\section*{The trivial-crossing factor $2/\pi$ at finite coupling}

\subsection*{Couplings from overlaps}

Let $\phi_j(t)$ be a complete set of real orthonormal Kohn--Sham spin orbitals that follow the nuclear trajectory. Orthonormality makes $D_{jk}=\langle\phi_j|\dot\phi_k\rangle$ antisymmetric. By the product rule, $d/dt$ acts on a determinant $\Phi$ as the one-body operator $\sum_{jk}D_{jk}c_j^\dagger c_k$. For $i$ occupied and $a$ empty, the Slater--Condon rules give
\begin{equation}
\langle\Phi_i^a|\dot\Phi\rangle=\langle\phi_a|\dot\phi_i\rangle,
\qquad \Phi_i^a=c_a^\dagger c_i\Phi .
\end{equation}
The coupling vanishes between determinants that differ by two or more orbitals. The diagonal element vanishes because $D_{jj}=0$.

For any real orthonormal set $\psi_j(t)$, orbitals or many-electron states, the finite-difference estimate of $d_{jk}=\langle\psi_j|\dot\psi_k\rangle$ over a step $\Delta t$ is
\begin{equation}
\tilde d_{jk}=\frac{S_{jk}-S_{kj}}{2\Delta t},
\qquad S_{jk}=\langle\psi_j(t)|\psi_k(t+\Delta t)\rangle .
\end{equation}
Take two states that rotate in a fixed orthonormal basis $|A\rangle,|B\rangle$:
\begin{equation}\label{eq:rot}
\psi_1=\cos\vartheta\,|A\rangle+\sin\vartheta\,|B\rangle,\qquad
\psi_2=-\sin\vartheta\,|A\rangle+\cos\vartheta\,|B\rangle .
\end{equation}
Then $d_{21}=\dot\vartheta$, whose mean over the step is $\theta/\Delta t$ with $\theta=\vartheta(t+\Delta t)-\vartheta(t)$. The overlaps are $S_{21}=-S_{12}=\sin\theta$, so $\tilde d_{21}=\sin\theta/\Delta t$. The ratio of estimate to mean is
\begin{equation}\label{eq:ratio}
r=\frac{\sin\theta}{\theta}.
\end{equation}
Equation~\eqref{eq:rot} fixes the signs of the states so that $\det S=+1$. Reversing one state at the end of the step would make $S$ symmetric and the estimate zero.

\subsection*{The assumption and where it enters}

A crossing is trivial when the Hamiltonian has no matrix element between $|A\rangle$ and $|B\rangle$. Label the states by increasing energy. If the energies cross inside the step, $\psi_1$ jumps from $|A\rangle$ to $|B\rangle$. Hence $\theta=\pi/2$ and $r=2/\pi$.

Equation~\eqref{eq:ratio} holds for any angle. The assumption of zero coupling enters in the last move, which places a full quarter turn inside one step. We drop it and recompute $\theta$.

\subsection*{Two distant Na$_2$ molecules}

The model consists of two parallel molecules, side by side at distance $R$, with these premises:
\begin{itemize}
\item Each molecule has one singlet excitation $i\to a$, with transition dipole of magnitude $\mu=\sqrt2\,e\,|\langle i|x|a\rangle|$ along its bond direction $x$; here $i$ and $a$ are spatial orbitals. The states $|A\rangle$ and $|B\rangle$ carry the excitation on one molecule or the other.
\item Orbitals of different molecules do not overlap.
\item The response is treated in the Tamm--Dancoff approximation, with the instantaneous Coulomb interaction and an adiabatic semilocal exchange-correlation kernel.
\end{itemize}
Each determinant in $|A\rangle$ differs from each in $|B\rangle$ by two orbitals, so $\langle A|\dot B\rangle=0$. The coupling $d_{21}$ therefore comes from the mixing coefficients. We hold the local orbitals fixed during the crossing and let the bond motion act through the excitation energies, $E_A-E_B=st$ with constant $s>0$.

Without overlap the semilocal kernel does not connect the molecules. The off-diagonal response element is the Coulomb integral $2(i_Aa_A|i_Ba_B)$, for which we take the dipole--dipole term, of magnitude
\begin{equation}\label{eq:V}
V=\frac{\mu^2}{4\pi\varepsilon_0R^3}.
\end{equation}
Keep $R$ constant, choose the sign of $|B\rangle$ to make the element negative, and subtract the mean energy:
\begin{equation}
H(t)=\begin{pmatrix} st/2 & -V\\ -V & -st/2\end{pmatrix}.
\end{equation}
The eigenvectors have the form \eqref{eq:rot}, with $\psi_1$ the lower state and
\begin{equation}\label{eq:angle}
\vartheta(t)=\frac\pi4+\frac12\arctan\frac t\tau,\qquad
d_{21}=\frac{\tau}{2(t^2+\tau^2)},\qquad \tau=\frac{2V}{s}.
\end{equation}
The coupling is a Lorentzian of half-width $\tau$. Its area is $\pi/2$ for every $V>0$, and the trivial crossing is the limit $\tau\to0$.

\subsection*{The first correction}

Let the step run from $-f\Delta t$ to $(1-f)\Delta t$, with $0<f<1$, and define
\begin{equation}
\eta=\frac{\tau}{\Delta t}=\frac{2V}{s\,\Delta t}.
\end{equation}
Use \eqref{eq:angle} and $\arctan z=\pi/2-\arctan(1/z)$ for $z>0$:
\begin{equation}\label{eq:delta}
\theta=\frac\pi2-\delta,\qquad
\delta=\frac12\left[\arctan\frac\eta f+\arctan\frac{\eta}{1-f}\right].
\end{equation}
The angle $\delta$ is the area of the Lorentzian outside the step. Insert it in \eqref{eq:ratio}:
\begin{equation}\label{eq:full}
r=\frac{\cos\delta}{\pi/2-\delta}
=\frac2\pi\left[1+\frac{2\delta}{\pi}
+\left(\frac4{\pi^2}-\frac12\right)\delta^2+O(\delta^3)\right].
\end{equation}
For $\eta\ll\min(f,1-f)$, Eq.~\eqref{eq:delta} gives $\delta=\eta/[2f(1-f)]+O(\eta^3)$. Thus
\begin{equation}\label{eq:first}
r=\frac2\pi\left[1+\frac{\eta}{\pi f(1-f)}+O(\eta^2)\right].
\end{equation}
The correction is linear in $V$ and comes from the denominator of \eqref{eq:full}: the mean coupling falls at first order, the estimate at second order. Since $\sin\theta/\theta$ decreases on $(0,\pi/2]$, the factor $2/\pi$ is a lower bound on $r$ in this model.

The first-order term is smallest for a crossing at midstep, $f=1/2$. Its size relative to $2/\pi$ is then
\begin{equation}\label{eq:mid}
\frac{4\eta}{\pi}=\frac{2\mu^2}{\pi^2\varepsilon_0R^3\,s\,\Delta t}.
\end{equation}

\paragraph{Sum over steps.}
The other steps of the trajectory have positive angles $\theta_n$ that add up to $\delta$. Each obeys $\theta_n-\theta_n^3/6\le\sin\theta_n\le\theta_n$, and their cubes add up to at most $\delta^3$. Including the crossing step,
\begin{equation}
\cos\delta+\delta-\frac{\delta^3}{6}\;\le\;
\sum_{\text{all steps}}\tilde d_{21}\,\Delta t\;\le\;\cos\delta+\delta .
\end{equation}
Divide by the area $\pi/2$. The fraction of the whole rotation that the finite difference recovers is
\begin{equation}\label{eq:tot}
r_{\rm tot}=\frac2\pi\,(\cos\delta+\delta)+O(\delta^3)
=\frac2\pi\left[1+\delta+O(\delta^2)\right].
\end{equation}
Its first correction is $\pi/2$ times that of the single step.

\paragraph{Position of the crossing.}
Let $f$ be uniformly distributed. The first-order term in \eqref{eq:first} is not integrable at $f=0$ and $f=1$, so we average \eqref{eq:delta} before expanding:
\begin{equation}\label{eq:mean}
\bar\delta=\int_0^1\arctan\frac\eta f\,df
=\arctan\eta+\frac\eta2\ln\left(1+\frac1{\eta^2}\right).
\end{equation}
For small $\eta$ this is $\eta[1+\ln(1/\eta)]+O(\eta^3)$. The angle $\delta$ is bounded by both $\pi/2$ and $\eta/[2f(1-f)]$, so the mean of $\delta^2$ is $O(\eta)$. The mean relative correction to $r$ is therefore $2\bar\delta/\pi+O(\eta)$, with leading term $(2\eta/\pi)\ln(1/\eta)$.

\subsection*{Size of the correction}

Assume $\mu=10$~D and $s=10$~meV/fs; the numbers below belong to the model with these parameters. Take $\Delta t=1$~fs and $f=1/2$. The trivial-crossing value is $2/\pi=0.6366$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (nm) & $V$ (meV) & $\eta$ & $r$, Eq.~\eqref{eq:first} & $r$, Eq.~\eqref{eq:full}\\
\hline
3 & 2.31 & 0.4623 & 1.0114 & 0.8905\\
5 & 0.499 & 0.0999 & 0.7176 & 0.7139\\
10 & 0.0624 & 0.0125 & 0.6467 & 0.6467\\
20 & 0.0078 & 0.0016 & 0.6379 & 0.6379\\
\hline
\end{tabular}
\end{center}

In the first row the premise $\eta\ll1/2$ is violated, and the first-order value exceeds the bound $r<1$ that follows from \eqref{eq:ratio}. The relative correction \eqref{eq:mid} falls as $R^{-3}$ and drops below 1\% beyond $R=11.7$~nm.

The ratio $r$ is plotted against $R$ for $\mu=10$~D, $s=10$~meV/fs, $\Delta t=1$~fs and $f=1/2$, from the full result \eqref{eq:full} and from the first-order form \eqref{eq:first}. The full result stays between $2/\pi$ and $1$, while the first-order curve lies above it and exceeds $1$ at the shortest distances. Beyond about $5$~nm the two curves nearly coincide, and both approach the trivial-crossing value from above.

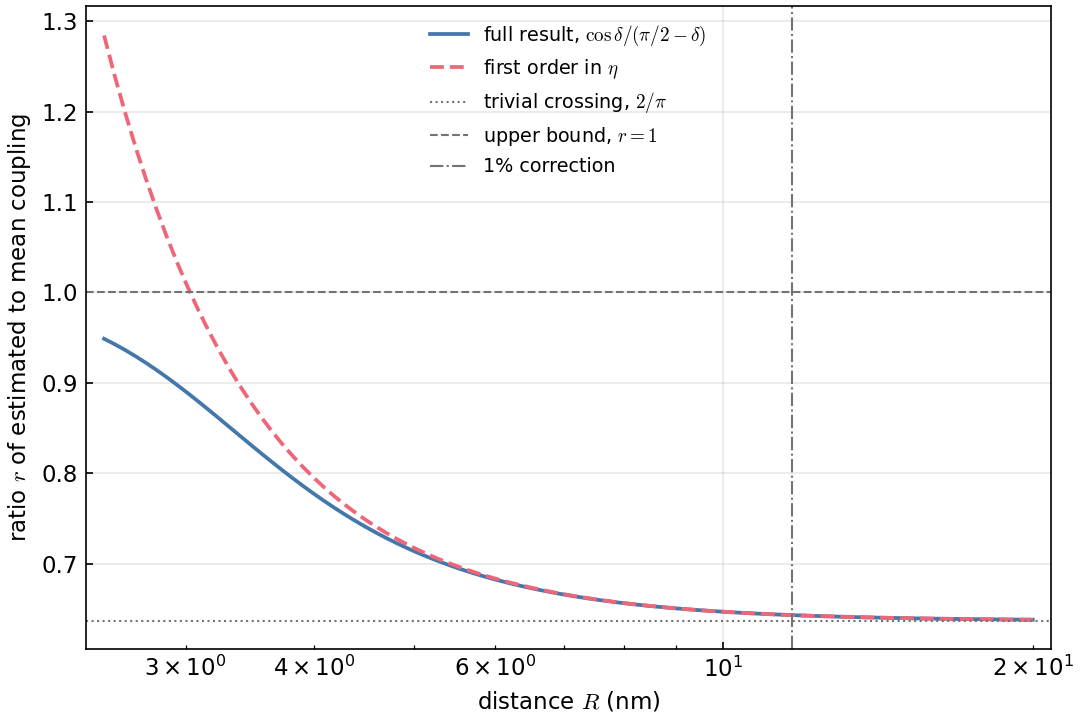

At $R=10$~nm the half-width is $\tau=0.0125$~fs, and $\delta=0.0250$~rad. Relative to $2/\pi$:
\begin{itemize}
\item The first-order term raises $r$ by 1.59\%. The $\delta^2$ term of \eqref{eq:full} takes back 0.0059\%.
\item The recovered fraction \eqref{eq:tot} rises by 2.46\%.
\item For uniformly distributed $f$, Eq.~\eqref{eq:mean} gives $2\bar\delta/\pi=4.28\%$. Quadrature of \eqref{eq:full} over $f$ gives a mean rise of 4.11\%.
\end{itemize}

For a linear sweep from $t=-\infty$ to $+\infty$ at constant $V$, the Landau--Zener formula gives the probability that the excitation moves to the other molecule:
\begin{equation}
P=1-\exp\left(-\frac{2\pi V^2}{\hbar s}\right).
\end{equation}
At $R=10$~nm this is 3.7 parts per million. The transfer is of second order in $V$, whereas the correction to $2/\pi$ is of first order.

At this distance and $f=1/2$, the finite difference underestimates the mean coupling by 35.3\%, against 36.3\% at zero coupling. Most of the trivial-crossing error thus survives. Because $0<\theta<\pi/2$ for every $V>0$, the sine can be inverted, and within the two-state model
\begin{equation}
\frac{\theta}{\Delta t}=\frac1{\Delta t}\arcsin\frac{S_{21}-S_{12}}{2}
\end{equation}
recovers the mean coupling from the same overlaps.